UNEQUAL SOURCE AND DRAIN RESISTANCE IN THE EXTRAPOLATED THRESHOLD

1. Result and assumption

In the linear region, the tangent to the drain current I(Vg) at overdrive x meets the axis I = 0 at

V0 = Vt + mVd/2 − θx²

with

x = Vg − Vt − mVd/2
θ = θ0 + βR
R = Rs + Rd.

Assumption examined here: Rs = Rd. The total R is kept and the split is freed. Write Δ = Rs − Rd.

Conventions for the p-channel device:
• Vg and Vd are the source-to-gate and source-to-drain voltages at the outer terminals. I is the magnitude of the drain current.
• Vt is minus the gate-to-source threshold voltage. A lower V0 therefore means a less negative gate voltage.
• The body is tied to the outer source terminal. V is the channel potential relative to the body, with its sign reversed.

Premises kept throughout:
• Drift current in a gradual channel, with strong inversion from end to end.
• Hole charge per area Cox(Vg − Vt − mV), with constant m.
• One mobility for the whole channel, μ0/(1 + θ0y), where y is the mean of Vg − Vt − mV over the potential range of the channel.
• Constant Rs and Rd, no gate current, no body current.
• β = μ0CoxW/L, with θ0 ≥ 0 and θ > 0.

The drain end stays inverted if x > mVd/2, because V nowhere exceeds Vd.

2. Where the assumption enters

The resistances move both ends of the channel:

source end: V = IRs
drain end: V = Vd − IRd.

The voltage across the channel is the difference, Vd − IR. It contains the sum of the resistances.

The mean potential is half the sum of the end values, Vd/2 + IΔ/2. It contains their difference. Hence

y = x − mIΔ/2.

Integrating the charge over V gives the current:

I = βy(Vd − IR)/(1 + θ0y).

Collect the terms in I:

I(1 + θ0y + βRy) = βVdy
I = βVdy/(1 + θy).

For Rs = Rd, y equals x and I = βVdx/(1 + θx). This is the place of the assumption: it lets the terminal overdrive x stand for the mean overdrive y. The sum rule θ = θ0 + βR does not need it.

3. Tangent with the assumption dropped

Put κ = mβΔVd/2. Then

x = y + κy/(1 + θy).

For κ > −1 this x rises with y, so y labels the points of the curve. At fixed Vd, dVg = dx. The tangent meets the axis at

V0 = Vg − I·dVg/dI.

Split Vg into three parts: the constant Vt + mVd/2, the term y, and the term mIΔ/2. The last is linear in I, and it contributes

mIΔ/2 − I·(mΔ/2) = 0.

The term y contributes

y − I/(dI/dy) = y − y(1 + θy) = −θy².

Therefore

V0 = Vt + mVd/2 − θy².

The form of the result survives for any split. What changes is the overdrive to be inserted.

The reason is geometric. The asymmetry shifts each point of the curve along the gate axis by an amount proportional to its current. The tangent is followed down to I = 0, where that shift is zero.

4. First correction at fixed gate voltage

Let the tangent point be set by Vg, so that x is fixed. To first order in κ,

y = x − κx/(1 + θx).

Squaring and keeping the first order gives

V0 = Vt + mVd/2 − θx² + C
C = 2θκx²/(1 + θx) = mθβΔVd·x²/(1 + θx).

With the symmetric current I0 = βVdx/(1 + θx) this reads

C = mθΔ·I0·x.

Sign: for Rs > Rd, C is positive. The larger source resistance lowers the mean overdrive, and the downward bias θy² shrinks. For Rs < Rd the correction is negative.

Relative to the bias θx², the correction is

ε = C/(θx²) = mβΔVd/(1 + θx).

A bound needs no knowledge of the resistances. Since |Δ| ≤ R and, for θ0 ≥ 0, βR ≤ θ,

|ε| ≤ mθVd/(1 + θx) < mVd/x.

The first correction is thus a smaller fraction of the bias than mVd is of the overdrive.

The relation between x and y can also be solved in full. It is the quadratic

θy² + (1 + κ − θx)y − x = 0

with the positive root

y = [θx − 1 − κ + √((1 + κ − θx)² + 4θx)]/(2θ).

Expanding −θy² one order further gives the next term in V0:

−θκ²x²(3 + θx)/(1 + θx)³.

It is even in Δ, while C is odd.

5. Size in a Ge pMOSFET with an HfO2 gate

The body factor comes first. For a uniformly doped n-type Ge body with donor density N and band bending ψ at threshold, the depletion charge per area is √(2εsqN(ψ + V)), where εs is the permittivity of Ge. Its slope at V = 0 is εs/w, with w = √(2εsψ/(qN)). Linearising there gives

m = 1 + εs/(wCox).

Inputs of the model:
• Relative permittivity of Ge: 16.2 (compiled value, Ioffe Institute, 300 K).
• N = 3 × 10¹⁷ cm⁻³ and ψ = 0.5 V, both assumed.
• HfO2 layer: relative permittivity 20 and thickness 6 nm, both assumed.
• Low-field hole mobility μ0 = 250 cm²/(V s) and θ0 = 0.3 V⁻¹, both assumed.
• W/L = 10, Vd = 50 mV, tangent at x = 0.6 V.
• Rs = 35 Ω and Rd = 15 Ω, both assumed.

Intermediate values:
• w = 54.6 nm, m = 1.09.
• β = 7.38 mA/V².
• βR = 0.369 V⁻¹, θ = 0.669 V⁻¹.
• I0 = 0.158 mA.

Terms of the extrapolated threshold:
• Drain term mVd/2: 27.2 mV.
• Bias term θx²: 241 mV, entering with a minus sign.
• First correction C: 1.38 mV, entering with a plus sign.

The correction is 0.573 percent of the bias term. The bound mVd/x is 9.07 percent. In this model the symmetric formula therefore gives the bias to better than one percent, although Rs is more than twice Rd.

Check without the formula for the intercept: solve the current equation with both end potentials inserted, at the chosen Vg and at 1 mV on either side. The central difference gives the slope. The resulting intercept lies 239.44 mV below Vt + mVd/2. The expression θy² gives 239.44 mV.

6. All resistance on the source side and larger drain voltage

Put the whole of R on the source side, so that Δ = R. Hold x at its value above and raise Vd.

Vd (mV) | mVd/2 (mV) | C, first order (mV) | θ(x² − y²), full (mV)
50 | 27.2 | 3.45 | 3.42
100 | 54.4 | 6.90 | 6.79
200 | 109 | 13.8 | 13.3

At fixed x the first-order column is proportional to Vd. The full values lie below it, as the negative second-order term requires.

As Vd → 0, the drain term and the asymmetry correction both vanish. The bias −θx² remains. Lowering Vd at fixed x reduces the effect of the split, but not the bias −θx² due to mobility degradation and the total resistance.

The intercept, measured from Vt + mVd/2, rises with Δ, more steeply at Vd = 200 mV than at 50 mV, and both full curves pass through the symmetric value −θx² at Δ = 0. At the larger voltage the full curve bends slightly below the first-order line on either side. The overdrive x = 0.6 V and the total resistance R = 50 Ω are held fixed, so the ends of the axis correspond to all resistance on one side.

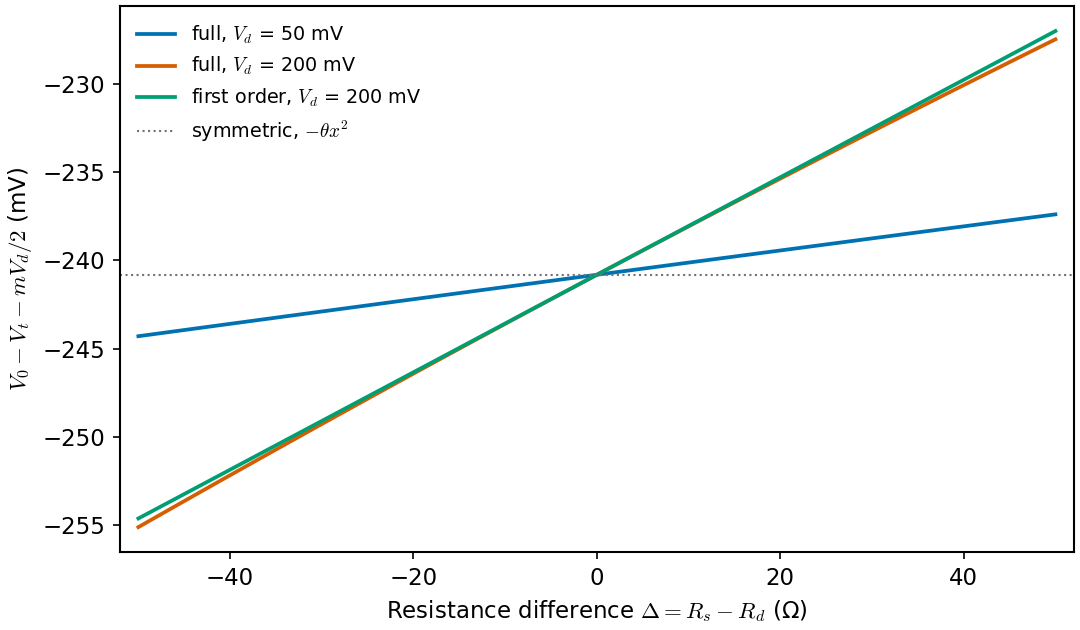

7. Error passed on to Vt

The reading V0 is used to find Vt, and x itself contains Vt. Let θ, m and Vd be known. With the symmetric formula,

Vg − V0 = x + θx²

is solved for x, and then Vt = Vg − mVd/2 − x.

If the resistances are unequal, V0 is higher by C. The left side falls by C, and the x deduced from it falls by C/(1 + 2θx). The deduced Vt is then too high by

δVt = C/(1 + 2θx).

For the split of section 5 this is 0.766 mV. Solving with the full V0 gives 0.763 mV. The error in Vt is smaller than the displacement of the intercept, because the deduced bias term adjusts along with x.

8. Two ways to remove the correction

Exchange source and drain. Let the channel itself be symmetric, tie the body to the new source terminal, and keep Vg and Vd. Then Δ changes sign and C changes sign. The two intercepts differ by 2C to first order, and their mean is free of C. With the full expression, the mean in the model lies 0.00480 mV below the symmetric value. This is the second-order term.

Work at known current. The law I = βVdy/(1 + θy) contains no Δ. Solved for y it reads

y = I/(βVd − θI).

Insert this y:

Vt = V0 − mVd/2 + θy².

Under the premises of section 1 this holds for any split with κ > −1, without expansion. It needs β in addition to θ. In the model of section 5, y = 0.5983 V against x = 0.6 V.

Two devices that differ only in the split of R, compared at equal current and equal Vd, therefore have the same V0. Compared at equal Vg, they differ by the change in C to first order.

9. Summary

• Equal resistances are needed to identify the mean overdrive y with the terminal overdrive x.
• Without them, V0 = Vt + mVd/2 − θy².
• At fixed Vg the first correction is +mθβ(Rs − Rd)Vd·x²/(1 + θx).
• Its magnitude is less than the fraction mVd/x of the bias θx².
• In the model Ge pMOSFET it is 1.38 mV, against a bias of 241 mV.